\section*{Exponential blocking gain of a static-induction transistor slot}

\subsection*{The slot and its barrier}

The slot between two gates of a vertical JFET or static-induction transistor is modelled as the rectangle $0<x<L$, $|y|<W/2$, with no variation in the third direction. Here $W$ is the gate spacing and $L$ the gate depth. The slot holds no charge and has a uniform, isotropic permittivity, so the electrostatic potential $\phi$ obeys Laplace's equation. The source and drain ends are flat equipotentials:
\begin{equation}\label{eq:problem}
\nabla^2\phi=0,\qquad \phi(0,y)=0,\qquad \phi(L,y)=V_D,\qquad \phi(x,\pm W/2)=-V_G .
\end{equation}
The reverse gate bias $V_G>0$ is the whole potential drop from source to gate wall, including any built-in part, and $V_D\ge 0$. We seek the bounded solution.

An electron of charge $-q$ has potential energy $-q\phi$. On its way along the axis $y=0$ it meets a barrier $qV_B$, where
\begin{equation}\label{eq:barrierdef}
V_B=-\min_{0\le x\le L}\phi(x,0).
\end{equation}
Since $\phi(0,0)=0$, the barrier is positive or zero.

\paragraph{Predict.} Suppose that $\phi$ has a minimum along the axis, with positive curvature, inside the slot. How does $\phi$ curve across the slot at that point?

\medskip
Mirror symmetry gives $\partial_y\phi=0$ on the axis, and Laplace's equation gives $\partial_y^2\phi=-\partial_x^2\phi<0$. The point is a saddle: the electron energy has a maximum along the slot and a minimum across it.

We use the abbreviations
\begin{equation}\label{eq:defs}
\psi=\phi+V_G,\qquad U=V_D+V_G,\qquad G=\frac{U}{V_G},\qquad p=e^{-\pi L/W}.
\end{equation}
The shifted potential $\psi$ is zero on the gates, $V_G$ on the source and $U$ on the drain, and $G\ge 1$. The onset value $G_0$ is the smallest $G$ at which $V_B=0$. The blocking gain, defined as $V_D/V_G$ at onset, is $G_0-1$. Both routes will show that
\begin{equation}\label{eq:result}
G_0=\left.\frac{V_D+V_G}{V_G}\right|_{\rm onset}\simeq\frac14\,e^{\pi L/W}\qquad (L\gg W).
\end{equation}

\subsection*{Route 1: separation of variables}

\subsubsection*{Step 1. The modes}

\paragraph{Predict.} Which functions of $y$ fit between the gates, and over what distance along $x$ does the slowest of them decay?

\medskip
A product solution that is even in $y$ and vanishes at $y=\pm W/2$ has the transverse factor $\cos(nky)$, with $k=\pi/W$ and $n=2m+1$, $m=0,1,2,\dots$ Laplace's equation then requires the longitudinal factor to be a combination of $e^{\pm nkx}$. The fundamental mode, $n=1$, has the longest decay length, $W/\pi$.

A constant on a flat end has the cosine coefficients
\begin{equation}
\frac{2}{W}\int_{-W/2}^{W/2}\cos(nky)\,dy=\frac{4}{\pi}\,\frac{(-1)^m}{n}.
\end{equation}
For each end we choose the hyperbolic sine that vanishes at the opposite end. Adding the two contributions gives
\begin{equation}\label{eq:series}
\psi=\frac4\pi\sum_{m=0}^{\infty}\frac{(-1)^m}{n}\cos(nky)\,
\frac{V_G\sinh[nk(L-x)]+U\sinh(nkx)}{\sinh(nkL)} .
\end{equation}

\subsubsection*{Step 2. The long slot}

Put $\xi=kx$. The two ratios of hyperbolic sines can be written as
\begin{equation}
\frac{\sinh n\xi}{\sinh nkL}=\frac{2p^n\sinh n\xi}{1-p^{2n}},\qquad
\frac{\sinh n(kL-\xi)}{\sinh nkL}=e^{-n\xi}-\frac{2p^{2n}\sinh n\xi}{1-p^{2n}} .
\end{equation}
The terms $e^{-n\xi}$ form the power series of the arctangent, $\sum_m(-1)^m e^{-n\xi}/n=\arctan e^{-\xi}$. On the axis, therefore,
\begin{equation}\label{eq:axis}
\frac{\psi}{V_G}=\frac4\pi\left[\arctan e^{-\xi}
+2\sum_{m=0}^{\infty}\frac{(-1)^m}{n}\,\frac{Gp^n-p^{2n}}{1-p^{2n}}\,\sinh n\xi\right].
\end{equation}

\paragraph{Predict.} Lengthen the slot while raising the drain voltage so that $g=Gp$ stays fixed. At a fixed distance from the source, which drain modes survive? Which source modes survive?

\medskip
The drain mode $n$ carries the factor $Gp^n=g\,p^{n-1}$, so as $p\to0$ the fundamental survives and the higher ones vanish. The source modes in the arctangent contain no power of $p$, and all of them survive. Up to terms of order $p^2$ at fixed $\xi$ and $g$,
\begin{equation}\label{eq:long}
\frac{\psi}{V_G}=\frac4\pi\left[\arctan e^{-\xi}+2g\sinh\xi\right].
\end{equation}
The length and the drain voltage now enter through the single number $g$. An onset at some fixed $g$ thus means that $G_0$ is proportional to $1/p=e^{\pi L/W}$. It remains to find the prefactor.

\subsubsection*{Step 3. The saddle}

\paragraph{Predict.} As $g$ grows, which way does the saddle move? Where is it when the barrier vanishes?

\medskip
The slope of \eqref{eq:long} is
\begin{equation}\label{eq:slope}
\frac{d}{d\xi}\frac{\psi}{V_G}=\frac4\pi\left[2g\cosh\xi-\frac{1}{2\cosh\xi}\right].
\end{equation}
The bracket increases with $\xi$ for $\xi>0$, so it has at most one zero there, located at
\begin{equation}\label{eq:saddle}
\cosh\xi_s=\frac{1}{2\sqrt g}.
\end{equation}
The saddle moves toward the source as $g$ grows and reaches it at $g=1/4$. For $g\ge1/4$ the potential rises from the source onward, and there is no barrier.

To find the height for $g<1/4$, define the angle $\theta$ between $0$ and $\pi/2$ by $\cos\theta=2\sqrt g$. Then $\sinh\xi_s=\tan\theta$ and $\arctan e^{-\xi_s}=\pi/4-\theta/2$. Inserting these in \eqref{eq:long} and using $V_B=V_G-\psi$ at the saddle gives
\begin{equation}\label{eq:height}
\frac{V_B}{V_G}=\frac2\pi\,(\theta-\sin\theta\cos\theta)
=\frac2\pi\left[\arccos(2\sqrt g)-2\sqrt{g(1-4g)}\right].
\end{equation}
This is positive for $\theta>0$ and vanishes at $\theta=0$. The onset is $G_0p=1/4$, which is \eqref{eq:result}.

\subsubsection*{Step 4. A slot of finite length}

For finite $p$ we take the arrival of the saddle at the source as the criterion of onset, so that the slope of \eqref{eq:axis} vanishes at $\xi=0$. The arctangent has slope $-1/2$ there. The remaining sum converges geometrically for $\xi<kL$ and may be differentiated term by term. Solving for $G$ gives
\begin{equation}\label{eq:finite}
G_0=\frac{1+4\sum_m(-1)^m\,p^{2n}/(1-p^{2n})}{4\sum_m(-1)^m\,p^{n}/(1-p^{2n})}
=\frac{1}{4p}\left[1+4p^2+O(p^4)\right].
\end{equation}
In the expansion, the $p^3$ terms from $n=1$ and $n=3$ cancel in the denominator. The leading relative correction to \eqref{eq:result} is thus $4e^{-2\pi L/W}$.

\subsubsection*{Step 5. The fundamental mode alone}

\paragraph{Predict.} Keep just the fundamental mode of the source as well. Does this change the exponent of the onset, its prefactor, or both?

\medskip
The truncation replaces $\arctan e^{-\xi}$ by $e^{-\xi}$ in \eqref{eq:long}:
\begin{equation}\label{eq:onemode}
\frac{\psi_1}{V_G}=\frac4\pi\left[(1-g)e^{-\xi}+g\,e^{\xi}\right],\qquad
\min_\xi\frac{\psi_1}{V_G}=\frac8\pi\sqrt{g(1-g)}\qquad (g<1/2).
\end{equation}
This still depends on $g$ alone, so the exponent is unchanged. The minimum reaches 1 at $g=\frac12\bigl(1-\sqrt{1-\pi^2/16}\bigr)$, which is 0.191, below the value $1/4$. The prefactor changes because the truncated potential misses the source condition: it gives $\psi_1=4V_G/\pi$ at $\xi=0$, the very point at which the barrier of the full solution disappears.

For $g\ll1$ the saddle lies at large $\xi_s$, where the higher source modes have decayed. There \eqref{eq:height} and \eqref{eq:onemode} agree to order $\sqrt g$ and give the deep-barrier law
\begin{equation}\label{eq:deep}
V_B\simeq V_G\left(1-\frac8\pi\sqrt g\right)
=V_G-\frac8\pi\sqrt{V_G\,(V_D+V_G)}\;e^{-\pi L/(2W)} .
\end{equation}
Extrapolated to $V_B=0$, this law has the intercept $G=(\pi^2/64)\,e^{\pi L/W}$, with a prefactor of 0.154. The intercept lies below the onset: at $g=\pi^2/64$, equation \eqref{eq:height} still gives a barrier of 0.115 times $V_G$.

As $g$ grows, the barrier $V_B/V_G$ of the long slot falls, as plotted for the full result \eqref{eq:height}, the fundamental mode alone \eqref{eq:onemode} and the deep-barrier law \eqref{eq:deep}. The three curves merge at small $g$, but both approximations underestimate the barrier. The deep-barrier law reaches zero at $g$ = 0.154 and the fundamental mode at $g$ = 0.191, whereas the full barrier persists to $g=1/4$, where it vanishes with zero slope.

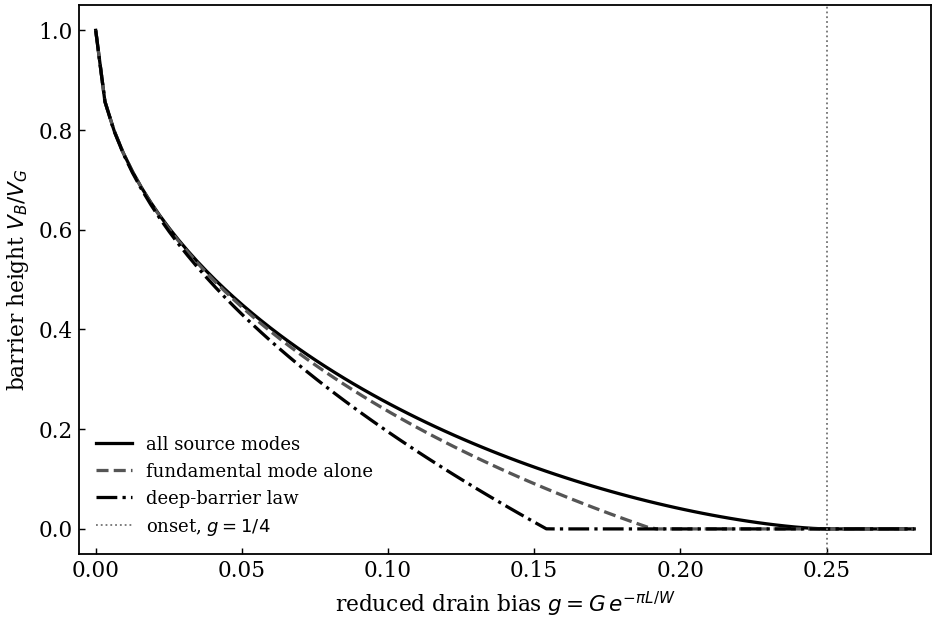

\subsection*{Route 2: conformal mapping}

This route starts again from \eqref{eq:problem} and uses no expansion in modes.

\subsubsection*{Step 1. Unfolding the rectangle}

Put $z=y+ix$, and let $t=u+iv$ range over the upper half-plane. A harmonic function stays harmonic under a conformal map. By the Schwarz--Christoffel theorem,
\begin{equation}\label{eq:map}
z(t)=\frac{W}{2K}\int_0^t\frac{d\tau}{\sqrt{(1-\tau^2)(1-\kappa^2\tau^2)}},\qquad
K=\int_0^1\frac{d\tau}{\sqrt{(1-\tau^2)(1-\kappa^2\tau^2)}},
\end{equation}
maps the half-plane onto a rectangle whose corners are the images of $t=\pm1$ and $t=\pm1/\kappa$. Here $0<\kappa<1$, the root equals $+1$ at $\tau=0$, and $K$ is the complete elliptic integral of the first kind with modulus $\kappa$. The factor in front sends $t=\pm1$ to the source corners $z=\pm W/2$.

\paragraph{Predict.} Where do the source, the gates, the drain and the axis lie in the $t$ plane? What fixes $\kappa$?

\medskip
On the real line the source is $|u|<1$, the gates are $1<|u|<1/\kappa$, and the drain is $|u|>1/\kappa$. The axis is the imaginary half-line $t=iv$, on which
\begin{equation}\label{eq:xv}
x(v)=\frac{W}{2K}\int_0^v\frac{ds}{\sqrt{(1+s^2)(1+\kappa^2s^2)}} .
\end{equation}
This increases with $v$ and must reach $L$ as $v\to\infty$. Hence
\begin{equation}\label{eq:modulus}
\frac{K'}{K}=\frac{2L}{W},\qquad
K'=\int_0^\infty\frac{ds}{\sqrt{(1+s^2)(1+\kappa^2s^2)}} .
\end{equation}
The substitution $s=\tan\chi$ shows that $K'$ is the complete elliptic integral with modulus $\sqrt{1-\kappa^2}$. As $\kappa$ goes from 0 to 1, the ratio $K'/K$ falls steadily from infinity to zero, so each aspect ratio determines one $\kappa$.

\subsubsection*{Step 2. The potential from angles}

\paragraph{Predict.} Which bounded harmonic function in the half-plane equals 1 on the segment $|u|<a$ and 0 on the rest of the real line?

\medskip
It is the angle that the segment subtends at the point $(u,v)$, divided by $\pi$:
\begin{equation}
\omega_a(u,v)=\frac1\pi\left[\arctan\frac{a-u}{v}+\arctan\frac{a+u}{v}\right].
\end{equation}
Each arctangent is, up to sign and a constant, the imaginary part of $\log(t\mp a)$ and is therefore harmonic. As $v\to0$ the two add to $\pi$ on the segment and cancel outside it. All the boundary values are met by
\begin{equation}\label{eq:angles}
\psi=V_G\,\omega_1+U\,(1-\omega_{1/\kappa}).
\end{equation}
On the axis $\omega_a=1-(2/\pi)\arctan(v/a)$, so that
\begin{equation}\label{eq:mapaxis}
\phi=\frac{2V_G}{\pi}\left[G\arctan(\kappa v)-\arctan v\right].
\end{equation}

\subsubsection*{Step 3. The onset}

\paragraph{Predict.} Expand \eqref{eq:mapaxis} for small $v$. At what $G$ does the initial slope change sign? Could a barrier remain farther along the axis?

\medskip
The initial slope is proportional to $G\kappa-1$. The full derivative answers the second question:
\begin{equation}\label{eq:mapslope}
\frac{d\phi}{dv}=\frac{2V_G}{\pi}\,
\frac{\kappa(G-\kappa)v^2-(1-G\kappa)}{(1+v^2)(1+\kappa^2v^2)} .
\end{equation}
Since $G\ge1>\kappa$, the coefficient of $v^2$ is positive. For $G\kappa\ge1$ the potential rises along the whole axis, and no barrier remains. For $G\kappa<1$ it first falls, and it has a single minimum given by
\begin{equation}\label{eq:mapheight}
v_s^2=\frac{1-G\kappa}{\kappa(G-\kappa)},\qquad
V_B=\frac{2V_G}{\pi}\left[\arctan v_s-G\arctan(\kappa v_s)\right]>0 .
\end{equation}
For any aspect ratio, the onset is therefore
\begin{equation}\label{eq:onset}
G_0=\frac1\kappa .
\end{equation}

No path off the axis opens earlier. At a point $|u|<1$ of the source, \eqref{eq:angles} gives
\begin{equation}\label{eq:offaxis}
\left.\frac{\partial\phi}{\partial v}\right|_{v\to0}
=\frac{2V_G}{\pi}\left[\frac{G\kappa}{1-\kappa^2u^2}-\frac{1}{1-u^2}\right].
\end{equation}
Because $1-\kappa^2u^2\ge1-u^2$, this is negative across the whole source when $G\kappa<1$. Below onset the field pushes an electron back wherever it leaves the source.

\subsubsection*{Step 4. The long slot}

\paragraph{Predict.} Equation \eqref{eq:onset} contains no exponential. How must $K'$ behave at small $\kappa$ for one to appear?

\medskip
It must grow like $\ln(1/\kappa)$. To show this, split the integral for $K'$ at $s=\kappa^{-1/2}$. The substitution $s\to1/(\kappa s)$ turns the upper part into the lower one, so the two are equal. In the lower part $\kappa^2s^2\le\kappa$, and the factor $1+\kappa^2s^2$ tends to 1 as $\kappa\to0$. Thus
\begin{equation}
K'\simeq2\int_0^{\kappa^{-1/2}}\frac{ds}{\sqrt{1+s^2}}
=2\,\mathrm{arsinh}\,\kappa^{-1/2}\simeq\ln\frac4\kappa ,
\end{equation}
with an error that vanishes in the limit. Meanwhile $K\to\pi/2$, so \eqref{eq:modulus} becomes $\ln(4/\kappa)\simeq\pi L/W$. Then $\kappa\simeq4p$, and
\begin{equation}
G_0=\frac1\kappa\simeq\frac14\,e^{\pi L/W},
\end{equation}
which is \eqref{eq:result} again.

The barrier heights agree as well. At fixed $g$ we have $G\kappa\to4g=\cos^2\theta$, so \eqref{eq:mapheight} gives $v_s\to\tan\theta$ and $G\arctan(\kappa v_s)\to\sin\theta\cos\theta$. These limits reproduce \eqref{eq:height}.

\subsection*{A model SiC JFET cell}

Take a model of a SiC vertical JFET that is to block $V_D$ = 1200 V, with a slot of $W$ = 1 $\mu$m and a gate depth of $L$ = 2.5 $\mu$m. We assume that the slot is charge-free and that the whole drain voltage stands on the plane $x=L$. The permittivity cancels from \eqref{eq:problem}, so the numbers below belong to this geometry and use no property of SiC.

The table gives $G_0$ for two shorter slots and, in its last row, for this cell.

\begin{center}
\begin{tabular}{cccc}
\hline
$L/W$ & Series \eqref{eq:finite} & Map \eqref{eq:onset} & Long slot \eqref{eq:result}\\
\hline
$1/2$ & 1.414 & 1.414 & 1.203\\
$1$ & 5.828 & 5.828 & 5.785\\
2.5 & 644.0 & 644.0 & 644.0\\
\hline
\end{tabular}
\end{center}

For the cell, the relative correction $4p^2$ is 6.0 × 10⁻⁷. A barrier exists at the stated drain voltage if $V_G$ exceeds $V_D/(G_0-1)$, which is 1.87 V. With $V_G$ = 5 V we have $g$ = 0.0936. Equation \eqref{eq:saddle} then places the saddle 0.342 $\mu$m from the source, and \eqref{eq:height} gives $V_B$ = 1.36 V.

\paragraph{Predict.} The slot is widened to 1.1 $\mu$m at the same gate depth. Does $G_0$ fall in proportion to $1/W$, or faster?

\medskip
It falls faster, because \eqref{eq:result} gives $d\ln G_0/d\ln W=-\pi L/W$, whose magnitude is 7.85 for the original cell. The wider slot has $G_0$ = 315 and needs $V_G$ above 3.82 V. By the same equation, each added gate depth of $(W/\pi)\ln2$ doubles $G_0$; for the original spacing this length is 0.221 $\mu$m.

\subsection*{What each route assumes}

\paragraph{Predict.} Which premises are common to both routes, and at which step does each one use $L\gg W$?

\paragraph{Both routes.} The problem is two-dimensional, the permittivity is uniform and isotropic, and the slot contains neither ionised dopants nor carriers. The gates are parallel equipotential walls. The ends are flat equipotentials spanning the full width, and $V_D$ is the potential of the plane that closes the slot. The potential is bounded and jumps at the four corners. Onset means the vanishing of the electrostatic barrier \eqref{eq:barrierdef}, so no law of current flow enters.

\paragraph{The Fourier route.} It uses the separability of Laplace's equation in a rectangle and the completeness of the cosines. The limit $L\gg W$, taken at fixed $g$, enters in Step 2, before the saddle is located. That limit removes the higher drain modes and retains every source mode. The finite-length formula \eqref{eq:finite} takes as a premise that the barrier vanishes when the saddle reaches the source, which this route proves in the long-slot limit. The deep-barrier law \eqref{eq:deep} needs the further premise $g\ll1$.

\paragraph{The conformal route.} It uses the conformal invariance of the two-dimensional Laplace equation, a polygonal boundary, and boundary values that are constant on each side. Equation \eqref{eq:onset} holds for any $L/W$, and so does \eqref{eq:mapheight} below onset, $1\le G<G_0$. The condition $L\gg W$ enters in Step 4, where the elliptic integrals are replaced by their limits. Since \eqref{eq:mapheight} gives $v_s\to0$ as $G\to G_0$ at every aspect ratio, this route also proves the premise on which \eqref{eq:finite} rests.